\section*{Zero-average stress in isolated fins and released sheets}

\subsection*{1. Statement}

Let a body of volume $V$ carry residual stress $\sigma_{ij}$, with no load on its surface and no body force. Then
\begin{equation}
\langle\sigma_{ij}\rangle \equiv \frac{1}{V}\int_\Omega \sigma_{ij}\,dV = 0
\qquad\text{for every pair } i,j .
\label{eq:claim}
\end{equation}
Split the body into a channel part of volume $V_c$ and the rest, of volume $V_r$. Then
\begin{equation}
\langle\sigma_{ij}\rangle_c = -\frac{V_r}{V_c}\,\langle\sigma_{ij}\rangle_r .
\label{eq:claim2}
\end{equation}
The subscripts $c$ and $r$ denote volume averages over the respective part.

\subsection*{2. Premises and conventions}

Cartesian coordinates are $x_1,x_2,x_3=x,y,z$, with $z$ along the stacking direction. Repeated indices are summed. Tensile normal stress is positive. The outward unit normal is $n_k$, and the traction on a surface is $t_j=\sigma_{kj}n_k$.

\begin{itemize}
\item[P1.] The body $\Omega$ is bounded and consists of finitely many pieces (sheets, spacers, liners) with piecewise smooth boundaries.
\item[P2.] Inside each piece there is static equilibrium without body force: $\partial_k\sigma_{kj}=0$.
\item[P3.] Moment balance holds without body couples: $\sigma_{kj}=\sigma_{jk}$.
\item[P4.] Across each bonded interface the traction is continuous. Components that do not enter the traction may jump. Interfaces and surfaces carry no stress of their own.
\item[P5.] The stress is smooth up to the boundary of each piece, except at a finite set of edges of finite length. At distance $r$ from these edges its magnitude is at most $Kr^{-\lambda}$, with constants $K$ and $0\le\lambda<1$.
\item[P6.] The outer surface is traction-free: $t_j=0$.
\end{itemize}

Sections 3 to 6 use no relation between stress and strain. The origin of the stress (lattice mismatch, thermal contraction, plastic flow) does not enter them.

\subsection*{3. Weighted equilibrium}

Let $w(\mathbf x)$ be a continuous function with bounded, piecewise continuous gradient. If the gradient jumps on some surface, cut the pieces along that surface too. Such a cut is an internal surface on which the traction is continuous.

First suppose that no singular edges are present. In one piece $P$, the product rule and P2 give
\begin{equation}
\partial_k(w\,\sigma_{kj}) = \sigma_{kj}\,\partial_k w + w\,\partial_k\sigma_{kj}
= \sigma_{kj}\,\partial_k w .
\end{equation}
Integrate over $P$ and apply the divergence theorem:
\begin{equation}
\int_{\partial P} w\,\sigma_{kj}n_k\,dS = \int_P \sigma_{kj}\,\partial_k w\,dV .
\end{equation}
Sum over all pieces. Each internal surface occurs twice, with opposite normals. Since $w$ and the traction are continuous there, the two contributions cancel. The outer surface remains:
\begin{equation}
\int_\Omega \sigma_{kj}\,\partial_k w\,dV = \int_{\partial\Omega} w\,t_j\,dS .
\label{eq:lemma}
\end{equation}

Now admit the edges of P5. Remove all points closer than $\rho$ to them and repeat the argument on the remainder. The new surface has an area of at most $K'\rho$, with $K'$ a constant, and the stress on it is at most $K\rho^{-\lambda}$. Its contribution is therefore bounded by
\begin{equation}
\max|w|\;K\rho^{-\lambda}\,K'\rho \;\propto\; \rho^{\,1-\lambda}\;\to\;0
\qquad(\rho\to0).
\end{equation}
The removed volume contributes at most a constant times $\int_0^\rho r^{-\lambda}\,r\,dr\propto\rho^{\,2-\lambda}$, which also tends to zero. For a traction-free surface the right side of \eqref{eq:lemma} vanishes on the remainder already, apart from the new surface. Hence \eqref{eq:lemma} holds with singular edges whenever the surface traction is zero or integrable.

\subsection*{4. The theorem}

Choose $w=x_i$. Then $\partial_k w=\delta_{ki}$, and \eqref{eq:lemma} becomes
\begin{equation}
\int_\Omega \sigma_{ij}\,dV = \int_{\partial\Omega} x_i\,t_j\,dS .
\label{eq:mean}
\end{equation}
By P6 the right side is zero. Division by $V$ gives \eqref{eq:claim}. The index pair was arbitrary, so all normal and shear components are covered.

For the partition, write the volume integral as a sum:
\begin{equation}
0=\int_\Omega\sigma_{ij}\,dV
= V_c\langle\sigma_{ij}\rangle_c + V_r\langle\sigma_{ij}\rangle_r .
\label{eq:partition}
\end{equation}
Division by $V_c$ gives \eqref{eq:claim2}. If the channel consists of several sheets, $\langle\cdot\rangle_c$ is the mean over their union. The rest comprises every other bonded solid of the body.

\subsection*{5. A sharper statement for layers}

Choose a ramp between two heights $z_1<z_2$:
\begin{equation}
w(z)=
\begin{cases}
0, & z\le z_1,\\
z-z_1, & z_1<z<z_2,\\
z_2-z_1, & z\ge z_2 .
\end{cases}
\label{eq:ramp}
\end{equation}
It is continuous, and its gradient is the unit vector along $z$ inside the slab and zero outside. Equation \eqref{eq:lemma} with P6 gives
\begin{equation}
\int_{z_1<z<z_2}\sigma_{zj}\,dV = 0 ,\qquad j=x,y,z .
\label{eq:slab}
\end{equation}
Let a flat layer be the whole solid content of the slab $z_1<z<z_2$. Then the means of $\sigma_{zz}$, $\sigma_{zx}$ and $\sigma_{zy}$ vanish in that layer by itself. For these components both sides of \eqref{eq:claim2} are zero. The in-plane components $\sigma_{xx}$, $\sigma_{yy}$ and $\sigma_{xy}$ are balanced between layers through \eqref{eq:partition}.

The same step with a ramp along $x$ gives a zero mean of $\sigma_{xx}$ over any slab $x_1<x<x_2$ of the full stack. The balance of longitudinal stress thus holds in every slice along the channel, with the slice volumes of channel and rest as weights.

\subsection*{6. A fin that is still attached}

Let the fin occupy $z>0$ and be joined to a substrate on the plane $z=0$. All its other faces are free. The base traction is assumed integrable. With the outward normal along $-z$, it is $t_j=-\sigma_{zj}$.

The ramp \eqref{eq:ramp} with $z_1\ge0$ vanishes on the base, so the right side of \eqref{eq:lemma} is again zero. Result \eqref{eq:slab} therefore survives attachment. The symmetry P3 extends it to $\sigma_{xz}$ and $\sigma_{yz}$.

For the longitudinal component, \eqref{eq:mean} gives
\begin{equation}
V_c\langle\sigma_{xx}\rangle_c+V_r\langle\sigma_{xx}\rangle_r
= -\int_{\rm base} x\,\sigma_{zx}\,dS .
\label{eq:base}
\end{equation}
The first moment of the base shear replaces the zero of \eqref{eq:partition}. Setting $w=1$ in \eqref{eq:lemma} shows that the total base force is zero, so the right side of \eqref{eq:base} does not depend on the origin of $x$. Cutting the fin free makes the base traction zero and restores \eqref{eq:claim2}.

\subsection*{7. An explicit field with free edges}

Zero average does not mean zero stress. Take a sheet $|z|<b$ between two spacers $b<|z|<H$, with $|x|<a$ and a finite extent in $y$. Define
\begin{equation}
p(x)=\left(1-\frac{x^2}{a^2}\right)^2,\qquad
g(z)=
\begin{cases}
\dfrac{s}{2}\,(z^2-bH), & |z|<b,\\
-\dfrac{s\,b\,(H-|z|)^2}{2(H-b)}, & b<|z|<H,
\end{cases}
\end{equation}
where the constant $s$ is a stress. Set
\begin{equation}
\sigma_{xx}=p\,g'',\qquad \sigma_{zz}=p''g,\qquad \sigma_{xz}=-p'g',\qquad \sigma_{yj}=0 .
\end{equation}

Check the premises in turn.
\begin{itemize}
\item Equilibrium along $x$: $\partial_x\sigma_{xx}+\partial_z\sigma_{zx}=p'g''-p'g''=0$.
\item Equilibrium along $z$: $\partial_x\sigma_{xz}+\partial_z\sigma_{zz}=-p''g'+p''g'=0$.
\item Free ends: $p=p'=0$ at $|x|=a$, so $\sigma_{xx}=\sigma_{xz}=0$ there.
\item Free top and bottom: $g=g'=0$ at $|z|=H$, so $\sigma_{zz}=\sigma_{xz}=0$ there.
\item Free side faces: $\sigma_{yj}=0$ everywhere.
\item Interfaces: at $z=b$ both forms give $g=-sb(H-b)/2$ and $g'=sb$. The traction is continuous, while $\sigma_{xx}$ jumps. The interface $z=-b$ follows because $g$ is even.
\end{itemize}

Since $\frac{1}{2a}\int_{-a}^{a}p\,dx=\frac{8}{15}$, the means are
\begin{equation}
\langle\sigma_{xx}\rangle_c=\frac{8}{15}\,s,\qquad
\langle\sigma_{xx}\rangle_r=-\frac{8}{15}\,\frac{s\,b}{H-b} .
\end{equation}
The volume ratio is $V_r/V_c=(H-b)/b$, and \eqref{eq:claim2} is satisfied. Moreover $\int_{-a}^{a}p''dx=p'(a)-p'(-a)=0$, so $\sigma_{zz}$ has zero mean in each layer, as \eqref{eq:slab} requires.

The two ways in which these means balance, between layers for $\sigma_{xx}$ and within each layer for $\sigma_{zz}$, are plotted along $x$ for $b=a/4$ and $H=3a/4$, with stresses in units of $s$. The longitudinal stress keeps one sign in the sheet and the opposite sign in the spacers, where it is half as large in twice the volume. On the midplane of the sheet, $\sigma_{zz}$ instead changes sign along $x$: for $s>0$ it is tensile in the middle and compressive towards the free ends.

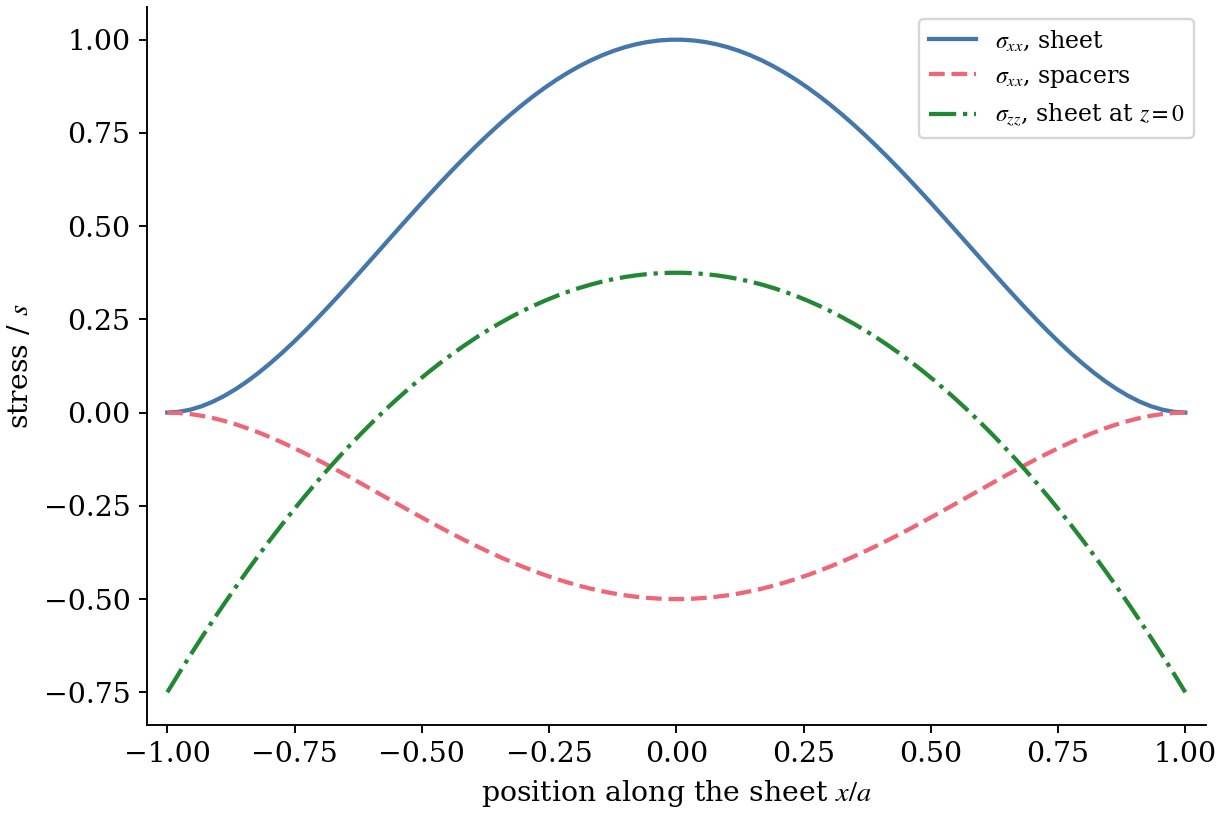

This is a possible residual stress. Let $S_{ijkl}$ be the elastic compliance of each piece, and prescribe the stress-free strain $\varepsilon^*_{ij}=-S_{ijkl}\sigma_{kl}$. With zero displacement the elastic strain is $-\varepsilon^*_{ij}=S_{ijkl}\sigma_{kl}$, which produces exactly the stated stress.

\subsection*{8. Mean elastic strain of a silicon channel}

Add linear elasticity with small strains and uniform stiffness in the channel. Averaging then commutes with Hooke's law: the mean elastic strain follows from the mean stress even if both fields vary in space.

Let $x,y,z$ lie along the cube axes of silicon. The normal components obey
\begin{equation}
\langle\sigma_{xx}\rangle_c = C_{11}\langle\varepsilon_{xx}\rangle_c
+C_{12}\left(\langle\varepsilon_{yy}\rangle_c+\langle\varepsilon_{zz}\rangle_c\right)
\label{eq:hooke}
\end{equation}
and its cyclic permutations. Adding the three equations gives
\begin{equation}
\sum_i\langle\sigma_{ii}\rangle_c=(C_{11}+2C_{12})\sum_i\langle\varepsilon_{ii}\rangle_c .
\end{equation}
Equation \eqref{eq:hooke} also reads
\begin{equation}
\langle\sigma_{xx}\rangle_c=(C_{11}-C_{12})\langle\varepsilon_{xx}\rangle_c
+C_{12}\sum_i\langle\varepsilon_{ii}\rangle_c .
\end{equation}
Eliminating the strain sum leads to
\begin{equation}
\langle\varepsilon_{xx}\rangle_c=S_{11}\langle\sigma_{xx}\rangle_c
+S_{12}\left(\langle\sigma_{yy}\rangle_c+\langle\sigma_{zz}\rangle_c\right),
\end{equation}
\begin{equation}
S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
S_{12}=-\frac{C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})} .
\end{equation}
For flat channel layers $\langle\sigma_{zz}\rangle_c=0$ by \eqref{eq:slab}. Hence
\begin{align}
\langle\varepsilon_{xx}\rangle_c&=S_{11}\langle\sigma_{xx}\rangle_c+S_{12}\langle\sigma_{yy}\rangle_c, \label{eq:exx}\\
\langle\varepsilon_{yy}\rangle_c&=S_{11}\langle\sigma_{yy}\rangle_c+S_{12}\langle\sigma_{xx}\rangle_c, \label{eq:eyy}\\
\langle\varepsilon_{zz}\rangle_c&=S_{12}\left(\langle\sigma_{xx}\rangle_c+\langle\sigma_{yy}\rangle_c\right). \label{eq:ezz}
\end{align}

\subsection*{9. A fully released sheet}

Remove all spacers and supports, so that one homogeneous sheet is left as a traction-free body. Its mean stress is zero by \eqref{eq:claim}. A stronger result follows if the sheet is linear elastic and has no stress-free strain relative to its unstrained lattice.

Let $u_j$ be its bounded displacement from that lattice. Put $w=u_j$ in the weighted balance and sum over $j$. With P3,
\begin{equation}
\int_\Omega\sigma_{kj}\,\varepsilon_{kj}\,dV
=\int_{\partial\Omega}u_j\,t_j\,dS=0 .
\end{equation}
At singular edges the surface estimate of Section 3 still applies, because $u_j$ is bounded. The volume integrand is non-negative, so its integral over the remainder increases to the full integral as $\rho\to0$.

For cubic symmetry $\sigma_{kj}\varepsilon_{kj}$ is positive for every nonzero strain if $C_{11}>C_{12}$, $C_{11}+2C_{12}>0$ and $C_{44}>0$. The compiled silicon values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018, temperature not stated) meet these conditions. The strain, and with it the stress, is then zero at every point of the sheet.

\subsection*{10. Numerical illustration: freestanding Si/SiGe stack}

\textbf{Geometry.} A model stack has 3 Si sheets, each 6 nm thick and 60 nm long. They alternate with 4 SiGe spacers, each 8 nm thick and recessed to a length of 48 nm. All layers are flat and 30 nm wide. The stack touches no substrate, anchor or gate, and P1 to P6 hold. The edges lie along the cube axes, with $x$ along the length.

\textbf{Input stress.} The assumed volume-mean stresses in the spacers are $\langle\sigma_{xx}\rangle_r=$ −0.5 GPa and $\langle\sigma_{yy}\rangle_r=$ −0.3 GPa. The results below are those of this model.

\textbf{Volumes.} The common width cancels:
\begin{equation}
\frac{V_r}{V_c}
=\frac{4\times 8\times 48}{3\times 6\times 60}
=1.42 .
\end{equation}
The recess enters through the spacer length, so the ratio of total thicknesses, 1.78, is not the required weight.

\textbf{Channel stress.} Equation \eqref{eq:claim2} gives
\begin{align}
\langle\sigma_{xx}\rangle_c&=-1.42\times(-0.5)\ \mathrm{GPa}=0.711\ \mathrm{GPa},\\
\langle\sigma_{yy}\rangle_c&=-1.42\times(-0.3)\ \mathrm{GPa}=0.427\ \mathrm{GPa}.
\end{align}
Both are tensile. Equation \eqref{eq:slab} gives $\langle\sigma_{zz}\rangle_c=0$.

\textbf{Channel strain.} With the silicon constants of Section 9, equations \eqref{eq:exx} to \eqref{eq:ezz} give
\begin{align}
\langle\varepsilon_{xx}\rangle_c&=0.456\,\%,\\
\langle\varepsilon_{yy}\rangle_c&=0.176\,\%,\\
\langle\varepsilon_{zz}\rangle_c&=-0.244\,\% .
\end{align}
The sheets are stretched in the plane and thinned along $z$ on average. If every spacer is then removed, and each unsupported sheet is homogeneous, linear elastic and without stress-free strain, Section 9 gives zero stress and zero elastic strain at every point of each sheet.